A wrong first layer is usually expected to add antiphase boundaries, the surfaces in a GaAs film across which As bonds to As or Ga to Ga. We find that its effect depends on the height of the substrate steps. In our geometric model of GaAs on Si(001), every terrace should start with As, and a faulty one starts with Ga. Bonds join atoms in adjacent layers, so a boundary stands wherever an As band meets a Ga band at the same height (Fig. 1a). In drawing 2, the faulty terrace creates a boundary at each of its two edges. In drawing 1, the same fault removes two: the bands run unbroken across the three lowest terraces, and only the steps further up still carry boundaries.

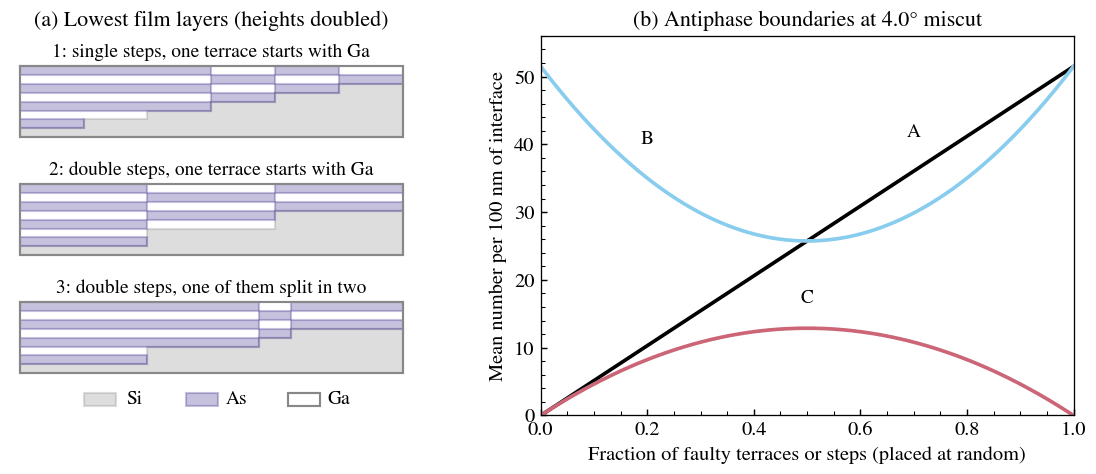

**Figure 1.** Antiphase boundaries at the GaAs/Si(001) interface. **(a)** Lowest film layers over a stepped substrate (schematic, heights doubled; boundaries drawn vertical). **(b)** Mean number of boundaries per 100 nm of interface at a miscut of 4.0°, calculated for faults placed independently at random. A (black): double steps, a fraction of them split into two single steps, all terraces starting with As. B (blue): single steps, a fraction of terraces starting with Ga. C (red): double steps, a fraction of terraces starting with Ga.

The same opposition governs the statistics (Fig. 1b). Let $f$ be the fraction of terraces that start with Ga. Two neighbouring terraces then start differently with probability $2f(1-f)$. Such a pair gains a boundary at a double step and loses one at a single step. Because single steps are twice as numerous at a given miscut, the fall of curve B should be twice the rise of curve C. At $f=0.2$ we read about 35 on B and 8 on C; $35+2\times8=51$, which agrees with the left end of B to reading accuracy. Both curves return to their starting values at $f=1$, since a surface that starts entirely with Ga is as uniform as one that starts entirely with As. Curve A has no such return: each split step adds two boundaries, however many others are split.

The minimum of B is set by the random placement, not by the number of Ga-first terraces. If the same half of the terraces started with Ga in strict alternation, every single step would separate unlike starts and the count would drop from the minimum of B to zero. On double steps, that alternation would put a boundary at every step, twice the maximum of C. The composition of the first layer therefore does not fix the number of boundaries; what counts is how the starting species are arranged relative to the steps.